# Three tools, one reading each: finding each tool's error variance

Three critical-dimension scanning electron microscopes (CD-SEMs) measure the line width of the same resist parts, once each. No reference width is known and no tool repeats a part. The aim is a separate error variance for each tool. At each stop, cover the lines that follow and write down your own prediction first.

## The premises

Number the tools $i=1,2,3$ in the order in which they measure, the same order for every part. Number the parts $r=1,\dots,n$, with $n\ge 2$. The reading of tool $i$ on part $r$ is

$$y_{ir}=x_r+b_i+e_{ir}.$$

Here $x_r$ is the width of part $r$ before the first exposure, $b_i$ is a constant offset, and $e_{ir}$ is the error whose variance is sought.

- **P1, unit gain.** A change of $x_r$ by one nanometre changes all three readings by one nanometre. The offset $b_i$ does not depend on the part.
- **P2, uncorrelated errors.** On each part, $e_{1r},e_{2r},e_{3r}$ have mean zero, finite variances $\sigma_1^2,\sigma_2^2,\sigma_3^2$ and zero covariances with one another.
- **P3, independent parts.** The error triples of different parts are independent and have the same distribution.

The resist is sensitive to charging, so an exposure may shift what the next tool reads. If that shift is the same for every part, it is a constant and belongs to $b_i$. Shifts that vary from part to part are excluded for now and return in Step 6.

A part-specific shift that is equal on all three tools adds the same amount to all three readings. It therefore belongs to $x_r$, and $\sigma_i^2$ does not contain it.

Nothing is assumed about the distribution of the $x_r$.

## Step 1: remove the unknown width

> **Stop and predict.** The widths $x_r$ are unknown. Which combination of two readings is free of them?

The difference is. Define

$$D_{ij,r}=y_{ir}-y_{jr}.$$

Inserting the model gives

$$D_{ij,r}=(b_i-b_j)+(e_{ir}-e_{jr}).$$

The width cancels because both readings contain it with the same factor. With unequal gains $\beta_i$ and $\beta_j$, a term $(\beta_i-\beta_j)x_r$ would remain. This is where P1 enters.

## Step 2: take the variance of each difference

Let $V_{ij}=\operatorname{Var}(D_{ij,r})$. By P3 it is the same for every part.

> **Stop and predict.** Does the offset difference $b_i-b_j$ contribute to $V_{ij}$? Do the two error variances add or subtract?

A constant has no variance, so the offsets drop out. For the errors,

$$V_{ij}=\sigma_i^2+\sigma_j^2-2\operatorname{Cov}(e_{ir},e_{jr})=\sigma_i^2+\sigma_j^2,$$

where the last equality uses P2. The variances add, although the readings were subtracted.

Written out for the three pairs:

$$V_{12}=\sigma_1^2+\sigma_2^2,\qquad V_{13}=\sigma_1^2+\sigma_3^2,\qquad V_{23}=\sigma_2^2+\sigma_3^2.$$

With two tools there would be one such equation for two unknowns. The third tool brings one new unknown and two new equations.

## Step 3: isolate one tool

> **Stop and predict.** You want $\sigma_1^2$ alone. Which two of the three equations should be added, and what should be subtracted?

Add the two that contain tool 1:

$$V_{12}+V_{13}=2\sigma_1^2+\sigma_2^2+\sigma_3^2.$$

The unwanted part, $\sigma_2^2+\sigma_3^2$, is $V_{23}$. Subtract it and halve:

$$\boxed{\sigma_1^2=\tfrac12\,(V_{12}+V_{13}-V_{23})}$$

Exchanging the tool labels gives the other two:

$$\sigma_2^2=\tfrac12\,(V_{12}+V_{23}-V_{13}),\qquad \sigma_3^2=\tfrac12\,(V_{13}+V_{23}-V_{12}).$$

In matrix form the three equations of Step 2 read

$$\begin{pmatrix}V_{12}\\V_{13}\\V_{23}\end{pmatrix}=\begin{pmatrix}1&1&0\\1&0&1\\0&1&1\end{pmatrix}\begin{pmatrix}\sigma_1^2\\\sigma_2^2\\\sigma_3^2\end{pmatrix}.$$

The determinant of the matrix is $-2$. It is not zero, so the solution is unique.

## Step 4: replace variances by sample variances

The $V_{ij}$ belong to the distribution of the errors. From $n$ parts one computes

$$v_{ij}=\frac{1}{n-1}\left[\sum_{r=1}^n D_{ij,r}^2-\frac1n\Big(\sum_{r=1}^n D_{ij,r}\Big)^2\right].$$

The Grubbs estimator for tool 1 is then

$$\hat\sigma_1^2=\tfrac12\,(v_{12}+v_{13}-v_{23}),$$

and the estimators for tools 2 and 3 follow by exchanging labels.

> **Stop and predict.** Is the expected value of $\hat\sigma_1^2$ equal to $\sigma_1^2$, or does the subtraction introduce a bias?

Write $\mu=b_i-b_j$ for the mean of $D_{ij,r}$. Then $\operatorname{E}[D_{ij,r}^2]=V_{ij}+\mu^2$. By P3 the sum over parts has mean $n\mu$ and variance $nV_{ij}$, so its square has expectation $nV_{ij}+n^2\mu^2$. Hence

$$\operatorname{E}[v_{ij}]=\frac{n(V_{ij}+\mu^2)-(V_{ij}+n\mu^2)}{n-1}=V_{ij}.$$

Expectation is linear, so

$$\operatorname{E}[\hat\sigma_1^2]=\tfrac12\,(V_{12}+V_{13}-V_{23})=\sigma_1^2.$$

The estimator is unbiased. No normal distribution was needed.

### Can the estimate be negative?

> **Stop and predict.** A variance cannot be negative. Does its estimate obey the same rule?

It need not. Since $D_{23,r}=D_{13,r}-D_{12,r}$, the sample variances satisfy

$$v_{23}=v_{12}+v_{13}-2\,s(D_{12},D_{13}),$$

where $s$ denotes the sample covariance with divisor $n-1$. Therefore

$$\hat\sigma_1^2=s(D_{12},D_{13}).$$

The estimator is a sample covariance, and that can have either sign. Take two parts with $D_{12}=(0,1)$ and $D_{13}=(0,-1)$ in some unit of length. Then $D_{23}=(0,-2)$, so $v_{12}=v_{13}=\tfrac12$ and $v_{23}=2$. The result is $\hat\sigma_1^2=-\tfrac12$.

At most one of the three estimates can be negative. Any two of them add up to a sample variance, for example $\hat\sigma_1^2+\hat\sigma_2^2=v_{12}\ge 0$, and two negative numbers cannot do that.

## Step 5: find the scatter of the estimate

This step needs one more premise.

- **P4, normal errors.** The three errors on a part are jointly normal.

Abbreviate $U_r=D_{12,r}$ and $T_r=D_{13,r}$. Their variances and covariance are

$$a=\sigma_1^2+\sigma_2^2,\qquad b=\sigma_1^2+\sigma_3^2,\qquad c=\sigma_1^2.$$

The covariance is $\sigma_1^2$ because $e_{1r}$ is the error that both differences share. Let $a>0$.

**Remove the means.** Choose an orthogonal $n\times n$ matrix $O$ whose first row has all entries equal to $1/\sqrt n$. Set $U'_k=\sum_r O_{kr}U_r$ and $T'_k=\sum_r O_{kr}T_r$. An orthogonal matrix preserves the sum of products, and the first product is $U'_1T'_1=n\bar U\bar T$, where bars denote means over the parts. So

$$(n-1)\,\hat\sigma_1^2=\sum_{r=1}^n U_rT_r-n\bar U\bar T=\sum_{k=2}^{n}U'_kT'_k.$$

For $k\ge2$ each row of $O$ is orthogonal to the first and sums to zero, so $U'_k$ and $T'_k$ have mean zero. Because the rows are orthonormal, each pair keeps the variances $a,b$ and the covariance $c$, and different pairs are uncorrelated. Jointly normal pairs that are uncorrelated are independent. Hence

$$\operatorname{Var}(\hat\sigma_1^2)=\frac{\operatorname{Var}(U'T')}{n-1},$$

where $U'T'$ is any one of the $n-1$ products.

> **Stop and predict.** Computing $\operatorname{Var}(U'T')$ requires $\operatorname{E}[U'^2T'^2]$. If $U'$ and $T'$ were independent, this would be $ab$. Will the shared error raise it or lower it?

**Compute the fourth moment.** Split $T'=(c/a)\,U'+W$. Then $W$ is uncorrelated with $U'$, hence independent of it by normality, and has mean zero and variance $b-c^2/a$. The cross term vanishes because $\operatorname{E}[W]=0$. With $\operatorname{E}[U'^4]=3a^2$ for a normal variable of mean zero,

$$\operatorname{E}[U'^2T'^2]=\frac{c^2}{a^2}\,3a^2+a\Big(b-\frac{c^2}{a}\Big)=ab+2c^2.$$

The shared error raises it by $2c^2$. Subtracting the squared mean $c^2$ leaves $\operatorname{Var}(U'T')=ab+c^2$. Inserting $a,b,c$ gives

$$\operatorname{Var}(\hat\sigma_1^2)=\frac{Q_1}{n-1},\qquad Q_1=2\sigma_1^4+\sigma_1^2\sigma_2^2+\sigma_1^2\sigma_3^2+\sigma_2^2\sigma_3^2.$$

For the other tools, exchange the labels to obtain $Q_2$ and $Q_3$.

The last term of $Q_1$ does not contain tool 1. Even for $\sigma_1=0$ the estimate scatters with variance $\sigma_2^2\sigma_3^2/(n-1)$. The errors of the partner tools limit how well a precise tool can be judged.

For $\sigma_1>0$, the standard error is at most a fraction $\rho$ of $\sigma_1^2$ when

$$n\ \ge\ 1+\frac{Q_1}{\rho^2\sigma_1^4}.$$

## Step 6: let the exposure shift vary from part to part

Now relax the condition on the resist. Suppose the exposure in tool 1 shifts part $r$ by a constant plus $G_r$, and the exposure in tool 2 adds a further constant plus $H_r$. Let $G_r$ and $H_r$ have mean zero, variances $\gamma$ and $\eta$, and covariance $\kappa$. Let them be uncorrelated with the tool errors and follow the same distribution on every part. With the constants absorbed in the offsets, the readings are

$$y_{1r}=x_r+b_1+e_{1r},$$
$$y_{2r}=x_r+b_2+G_r+e_{2r},$$
$$y_{3r}=x_r+b_3+G_r+H_r+e_{3r}.$$

> **Stop and predict.** The first tool sees an unexposed part. Will its estimated variance therefore be free of the exposure effect?

Compute the three variances. The pair 1, 2 differs by $G_r$, the pair 2, 3 by $H_r$, and the pair 1, 3 by $G_r+H_r$:

$$V_{12}=\sigma_1^2+\sigma_2^2+\gamma,$$
$$V_{23}=\sigma_2^2+\sigma_3^2+\eta,$$
$$V_{13}=\sigma_1^2+\sigma_3^2+\gamma+\eta+2\kappa.$$

Insert them in the formulas of Step 3:

| Tool | What its formula returns |
|---|---|
| 1, first | $\sigma_1^2+\gamma+\kappa$ |
| 2, middle | $\sigma_2^2-\kappa$ |
| 3, last | $\sigma_3^2+\eta+\kappa$ |

The first tool is charged with a shift it never saw. The reason is that tools 2 and 3 share $G_r$, so tool 1 is the one that disagrees with both.

If $\kappa=0$, the middle tool's formula still returns $\sigma_2^2$, while those of the first and last tools return too much whenever $\gamma$ and $\eta$ are positive. If $\kappa>0$, meaning that parts with a larger first shift tend to have a larger second one, the middle tool appears more precise than it is.

For $\gamma=\eta=0$ the covariance $\kappa$ vanishes too, and all three formulas return the tool variances. That is the condition stated with the premises.

## Numerical illustration

Three model CD-SEMs measure 10 resist lines once each, in the order 1, 2, 3. The readings are made up for this exercise. Premises P1 to P4 are assumed, including an exposure shift that is the same for every part. All entries are in nm.

| Part | Tool 1 | Tool 2 | Tool 3 | $D_{12}$ | $D_{13}$ |
|---|---|---|---|---|---|
| 1 | 31.4 | 31.9 | 30.5 | -0.5 | 0.9 |
| 2 | 31.9 | 32.6 | 32.2 | -0.7 | -0.3 |
| 3 | 30.6 | 30.5 | 30.5 | 0.1 | 0.1 |
| 4 | 31.4 | 32.2 | 31.2 | -0.8 | 0.2 |
| 5 | 32.6 | 32.7 | 31.7 | -0.1 | 0.9 |
| 6 | 31.1 | 31.2 | 31.2 | -0.1 | -0.1 |
| 7 | 31.2 | 32.0 | 31.5 | -0.8 | -0.3 |
| 8 | 32.4 | 33.1 | 31.7 | -0.7 | 0.7 |
| 9 | 30.3 | 30.4 | 29.4 | -0.1 | 0.9 |
| 10 | 31.8 | 32.1 | 31.8 | -0.3 | 0 |

The third difference is $D_{23}=D_{13}-D_{12}$. The formula of Step 4 gives the sample variances

- $v_{12}$ = 0.116 nm²
- $v_{13}$ = 0.251 nm²
- $v_{23}$ = 0.280 nm²

> **Stop and predict.** The smallest of these belongs to the pair 1, 2 and the largest to the pair 2, 3. Which tool has the smallest estimated error variance, and which the largest?

Each estimate is half the sum of all three sample variances minus the sample variance of the pair that leaves the tool out. Tool 1 is left out of the largest and so gets the smallest estimate. Tool 3 is left out of the smallest and gets the largest estimate.

The standard errors below are $\sqrt{Q_i/(n-1)}$, with the estimates inserted for the unknown variances.

| Tool | $\hat\sigma_i^2$ (nm²) | Standard error of $\hat\sigma_i^2$ (nm²) | $\sqrt{\hat\sigma_i^2}$ (nm) |
|---|---|---|---|
| 1 | 0.0433 | 0.0586 | 0.208 |
| 2 | 0.0722 | 0.0646 | 0.269 |
| 3 | 0.208 | 0.112 | 0.456 |

For tool 1 the standard error exceeds the estimate itself, so these parts do not place its error variance even one standard error above zero. If the true variances equalled the estimates, a standard error of at most 25 percent of $\sigma_1^2$ would require 265 parts, each still measured once per tool.

Tool 1 needs the most parts to reach a relative standard error of 25 percent, and tool 3 the fewest: 265 against 44. The plot shows $\sqrt{Q_i/(n-1)}/\sigma_i^2$ against the number of parts $n$, with the true variances held fixed at the estimates 0.0433, 0.0722 and 0.208 nm² for tools 1, 2 and 3. All three curves fall as $1/\sqrt{n-1}$, so more parts reduce the relative errors but leave their order unchanged.

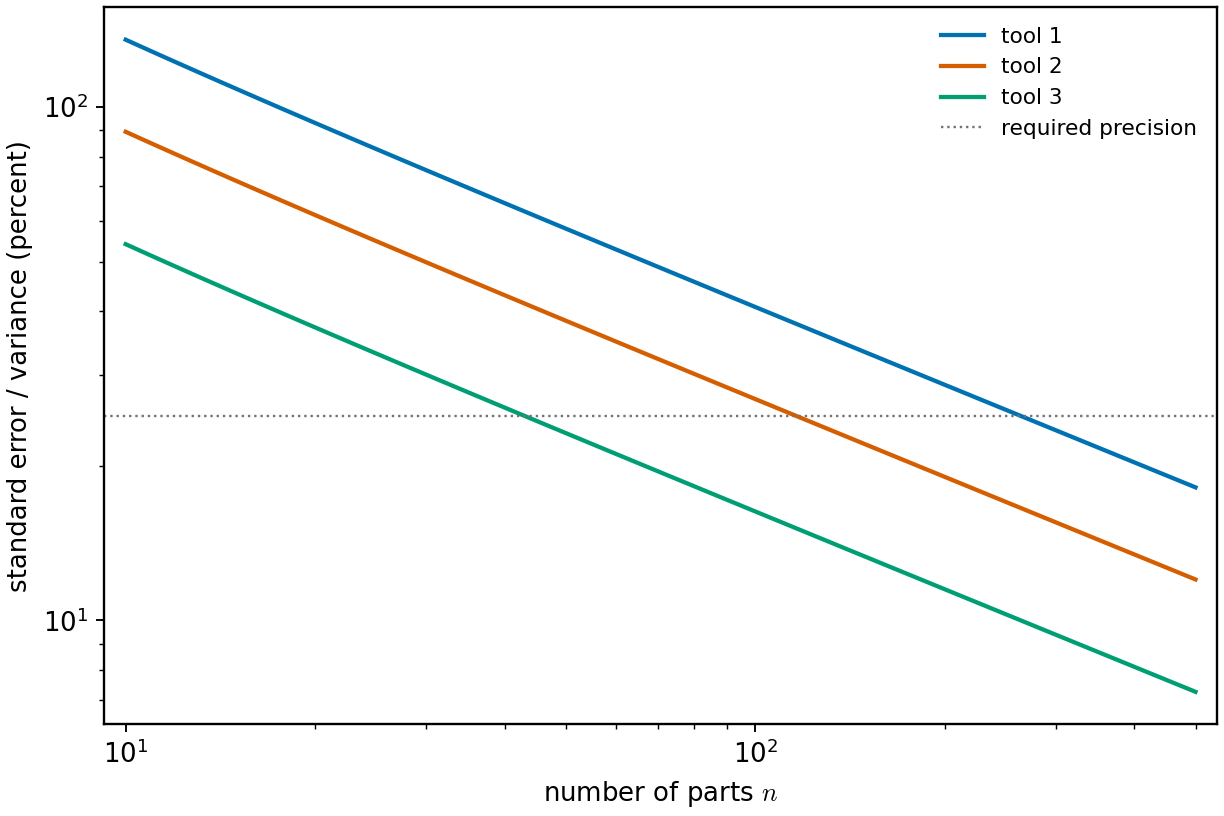

